# Setup and hold constraints with clock skew

Two edge-triggered flip-flops share a clock of period $T$. The launch flip-flop feeds a block of combinational logic, and the capture flip-flop stores the result one cycle later. The problems below turn this arrangement into two inequalities and then apply them to an adder. At each **Predict** line, cover the text below it and commit to an answer.

**Conventions and premises**

- Clock edge number $n$ reaches the launch flip-flop at time $nT+a_L$ and the capture flip-flop at $nT+a_C$. The offsets $a_L$ and $a_C$ do not depend on $n$ or $T$.
- The skew is $s=a_C-a_L$, capture arrival minus launch arrival. Positive $s$ means that the capture flip-flop receives the edge later.
- After its clock edge, the launch output changes no earlier than $t_{cq,\min}$ and no later than $t_{cq,\max}$.
- A change entering the logic affects its output no earlier than $D_{\min}$ and no later than $D_{\max}$ afterwards.
- The capture flip-flop stores its input correctly if that input is steady from $t_{setup}$ before the local clock edge until $t_{hold}$ after it. A change exactly at either end of this sampling window is allowed.
- All these delays are independent of $T$. Any combination within the stated ranges can occur, so a design must work for the worst one.
- The value launched by edge $n$ is to be stored by edge $n+1$.

## Problem 1: When is the data steady?

Find the earliest and latest times at which edge $n$ can change the capture input. Then find how long the resulting value is guaranteed to stay steady.

**Predict:** does the skew appear in the length of the steady interval?

### Solution

The change starts at the launch flip-flop at $nT+a_L$, then passes through the flip-flop and the logic. Adding the smallest delays gives the earliest change, and adding the largest gives the latest:

$$E_n=nT+a_L+t_{cq,\min}+D_{\min},$$

$$L_n=nT+a_L+t_{cq,\max}+D_{\max}.$$

Both times increase with $n$. Changes caused by edge $n$ and all earlier edges are therefore finished by $L_n$, while changes caused by later edges cannot begin before $E_{n+1}$. If $L_n\le E_{n+1}$, value $n$ is guaranteed steady from $L_n$ to $E_{n+1}$, which lasts

$$E_{n+1}-L_n=T-(t_{cq,\max}-t_{cq,\min})-(D_{\max}-D_{\min}).$$

The skew is absent. Both ends of the interval are set by the launch clock, so $a_L$ cancels, and $a_C$ never entered. The capture clock decides where the sampling window falls relative to this interval.

## Problem 2: The data must arrive in time

Value $n$ must be steady before capture edge $n+1$. Derive the smallest permitted period.

**Predict:** if the capture clock arrives later, does the permitted period become shorter or longer?

### Solution

Capture edge $n+1$ arrives at $(n+1)T+a_C$. The sampling window opens $t_{setup}$ earlier, and the latest change must not come after that opening:

$$nT+a_L+t_{cq,\max}+D_{\max}\le (n+1)T+a_C-t_{setup}.$$

Subtract $nT+a_L$ from both sides and insert $s=a_C-a_L$:

$$t_{cq,\max}+D_{\max}\le T+s-t_{setup}.$$

Solving for the period gives the **setup constraint**:

$$\boxed{T\ge t_{cq,\max}+D_{\max}+t_{setup}-s}$$

A later capture edge gives the data more time, so positive skew shortens the permitted period. It is convenient to name the amount by which the constraint is met:

$$M_{setup}=T+s-t_{cq,\max}-D_{\max}-t_{setup}.$$

The constraint is met when $M_{setup}\ge0$. One picosecond of added period and one picosecond of added skew raise this margin equally.

## Problem 3: The old data must not leave too soon

Value $n$ must also stay in place until the sampling window of capture edge $n+1$ closes. Identify the launch edge that threatens it, and derive the condition.

**Predict:** a circuit violates this condition. Will a slower clock repair it?

### Solution

Value $n$ is replaced by value $n+1$, which is launched by edge $n+1$. The threat is therefore the same numbered edge that performs the capture. The earliest replacement must not come before the window closes:

$$(n+1)T+a_L+t_{cq,\min}+D_{\min}\ge (n+1)T+a_C+t_{hold}.$$

Pause before simplifying and look for the period. The term $(n+1)T$ stands on both sides and cancels. What remains is the **hold constraint**:

$$\boxed{t_{cq,\min}+D_{\min}\ge t_{hold}+s}$$

A slower clock does not repair a violation. It delays the launch edge and the capture edge by equal amounts, so their order at the capture flip-flop is unchanged.

The corresponding margin is

$$M_{hold}=t_{cq,\min}+D_{\min}-t_{hold}-s.$$

Here the skew carries the opposite sign. Each picosecond that positive skew gives to the setup margin is taken from the hold margin.

## Problem 4: How much skew is permitted?

Suppose the designer may choose $s$. Find the interval of skews that satisfies both constraints at a given $T$, and the smallest period for which such a skew exists.

**Predict:** can a large enough skew make the period as short as desired?

### Solution

Solve the setup constraint for a lower limit on $s$ and the hold constraint for an upper limit:

$$t_{cq,\max}+D_{\max}+t_{setup}-T\;\le\; s\;\le\; t_{cq,\min}+D_{\min}-t_{hold}.$$

A suitable skew exists if the lower limit does not exceed the upper one. Rearranging that condition gives $T\ge T_{floor}$ with

$$T_{floor}=(t_{cq,\max}-t_{cq,\min})+(D_{\max}-D_{\min})+t_{setup}+t_{hold}.$$

So skew cannot shorten the period below $T_{floor}$ while both constraints hold. The width of the permitted interval is $T-T_{floor}$.

Problem 1 leads to the same result. The steady interval must be at least as long as the sampling window, whose length is $t_{setup}+t_{hold}$. Equating the two lengths returns $T_{floor}$.

The margins confirm it once more, because the skew cancels from their sum:

$$M_{setup}+M_{hold}=T-T_{floor}.$$

Skew divides a fixed total between the two margins. Reducing the spread $D_{\max}-D_{\min}$ increases the total.

## Problem 5: What if the skew is uncertain?

The designer chooses a nominal skew $s_0$, but the actual skew may lie anywhere from $s_0-u$ to $s_0+u$, with $u\ge0$. Find the two constraints and the smallest period when $s_0$ is free.

**Predict:** which end of the skew range is worst for setup, and which for hold?

### Solution

$M_{setup}$ increases with $s$, so its worst case is the smallest skew, $s_0-u$. $M_{hold}$ decreases with $s$, so its worst case is the largest skew, $s_0+u$. Therefore

$$T\ge t_{cq,\max}+D_{\max}+t_{setup}-s_0+u,$$

$$t_{cq,\min}+D_{\min}\ge t_{hold}+s_0+u.$$

The uncertainty enters both constraints unfavourably. The whole range, of width $2u$, must fit inside the permitted interval of width $T-T_{floor}$. A suitable $s_0$ thus exists if

$$T\ge T_{floor}+2u.$$

## Problem 6: The longest and shortest paths of the adder

Now take a model of a 32-bit adder stage in a 65 nm CMOS processor. Operand flip-flops launch the bits $x_i$ and $y_i$, with $i=0,\dots,N-1$ and $N=$ 32. Result flip-flops capture the sum bits $z_i$. There is no carry input, and the carry output is not captured.

The adder first forms

$$g_i=x_iy_i,\qquad p_i=x_i\oplus y_i.$$

The carries and sum bits follow from

$$c_0=0,\qquad c_{i+1}=g_i+p_ic_i,\qquad z_i=p_i\oplus c_i.$$

Since $c_0=0$, bit 0 is wired directly as $z_0=p_0$. The carries come from a tree of prefix cells. A cell joins a high group of bits $(G'',P'')$ to the adjacent low group $(G',P')$:

$$(G,P)=(G''+P''G',\;P''P').$$

After $k$ levels, the group whose highest bit is $i$ covers $2^k$ bits, or all $i+1$ bits if that number is smaller.

All delays are assumed model parameters and include the wires:

| Assumed quantity | Value (ps) |
|---|---:|
| latest delay for forming $g_i$ or $p_i$, $t_{pg}$ | 40 |
| latest delay of a prefix cell, $t_{cell}$ | 50 |
| latest delay of the final XOR gate, $t_{xor}$ | 45 |
| earliest delay of any gate or cell, $t_g$ | 20 |

Find $D_{\max}$ and $D_{\min}$.

**Predict:** which sum bit is likely to cause a hold violation?

### Solution

**Longest path.** The highest sum bit needs the carry $c_{31}$, which depends on $N-1$ lower bits. Since $2^4<N-1<2^5$, four levels are too few and five suffice. A longest path therefore forms a $g$ or $p$ signal, crosses five cells and ends in an XOR gate:

$$D_{\max}=t_{pg}+5t_{cell}+t_{xor}.$$

An input change that uses this path shows that the bound is reached. Set $x_0=y_0=0$ and $y_1=1$. For $i=2,\dots,30$ set $x_i=1$ and $y_i=0$, and keep bit 31 fixed. Let $x_1$ rise from 0 to 1. The new carry from bit 1 passes through groups whose highest bits are 2, 2, 6, 14 and 30, one per level, and then flips $z_{31}$.

**Shortest path.** Bit 0 passes through one gate. Every other sum bit ends in an XOR gate fed by at least one earlier gate, so its paths contain at least two gates. Hence

$$D_{\min}=t_g.$$

The values are $D_{\max}=$ 335 ps and $D_{\min}=$ 20 ps. The least significant bit sets the hold limit, while the five-cell carry paths set the setup limit.

## Problem 7: Does the adder stage work?

The required period is $T=$ 420 ps, and the nominal skew from operand to result flip-flops is $s_0=$ 30 ps. Every such pair has a skew within $u$ of $s_0$. The remaining parameters are also assumed:

| Assumed quantity | Value (ps) |
|---|---:|
| $t_{cq,\max}$ | 60 |
| $t_{cq,\min}$ | 35 |
| $t_{setup}$ | 40 |
| $t_{hold}$ | 30 |
| $u$ | 10 |

Test both constraints. If one fails, decide whether a different nominal skew can save the stage at this period.

**Predict:** the skew is positive. Which constraint is in danger?

### Solution

**Setup.** Without skew, the period would have to be at least

$$t_{cq,\max}+D_{\max}+t_{setup},$$

which is 435 ps and exceeds the required period. The worst skew for setup is $s_0-u=$ 20 ps. It lowers the bound to 415 ps, so setup passes with a margin of 5 ps.

**Hold.** The earliest new data arrives $t_{cq,\min}+D_{\min}=$ 55 ps after the launch edge. The worst skew for hold is $s_0+u=$ 40 ps, so the data must not arrive before $t_{hold}+s_0+u=$ 70 ps. The margin is −15 ps, and hold fails.

**Predict again:** what is the hold margin if the period is doubled?

It is still −15 ps, because $T$ is absent from the hold constraint.

**Another nominal skew.** At the required period, the permitted skews run from 15 ps to 25 ps. This interval is 10 ps wide, but the uncertainty needs $2u=$ 20 ps. No nominal skew satisfies both constraints. With $s_0$ free, the smallest period would be $T_{floor}+2u=$ 430 ps.

## Problem 8: Repair the stage without slowing it

Place one buffer between $p_0$ and the result flip-flop of bit 0. Its earliest delay is assumed to be $t_g$, and its latest delay is assumed to be 30 ps. Recalculate the constraints.

**Predict:** the buffer adds delay. Does the setup bound rise?

### Solution

The latest delay through bit 0 is now 70 ps. This is below $D_{\max}$, so the longest path and the setup bound of 415 ps are unchanged.

The shortest path to bit 0 now contains two elements. All other paths already contained at least two, so the new minimum is

$$D'_{\min}=2t_g,$$

or 40 ps. The worst-case hold margin becomes

$$M'_{hold}=t_{cq,\min}+2t_g-t_{hold}-(s_0+u),$$

which is 5 ps. Both constraints are now satisfied:

| Worst-case margin | Before (ps) | After (ps) |
|---|---:|---:|
| setup | 5 | 5 |
| hold | −15 | 5 |

The buffer also widens the permitted skew interval to 30 ps, enough for the uncertainty. Nominal skews from 25 ps to 35 ps now work at the required period.

The buffer's added minimum delay raises the worst-case hold margin by 20 ps at every nominal skew, as the plot of the margins against $s_0$ shows for $T=$ 420 ps and $u=$ 10 ps. Before the repair, the hold margin is already negative where the setup margin reaches zero, so no nominal skew works. Afterwards, both margins are zero or positive from 25 ps to 35 ps, while the setup line has not moved.

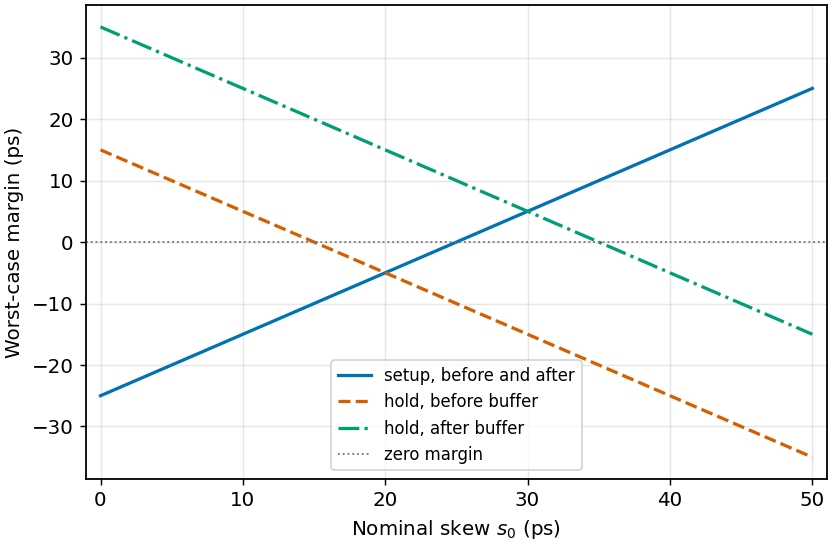

The two constraints thus call for different repairs. A setup violation can be removed by a longer period, a shorter longest path or more positive skew. A hold violation can be removed by a longer shortest path or less positive skew, but not by changing the period. In this model stage, delay added to the least significant bit repairs hold, while the five-cell carry paths continue to set the setup bound.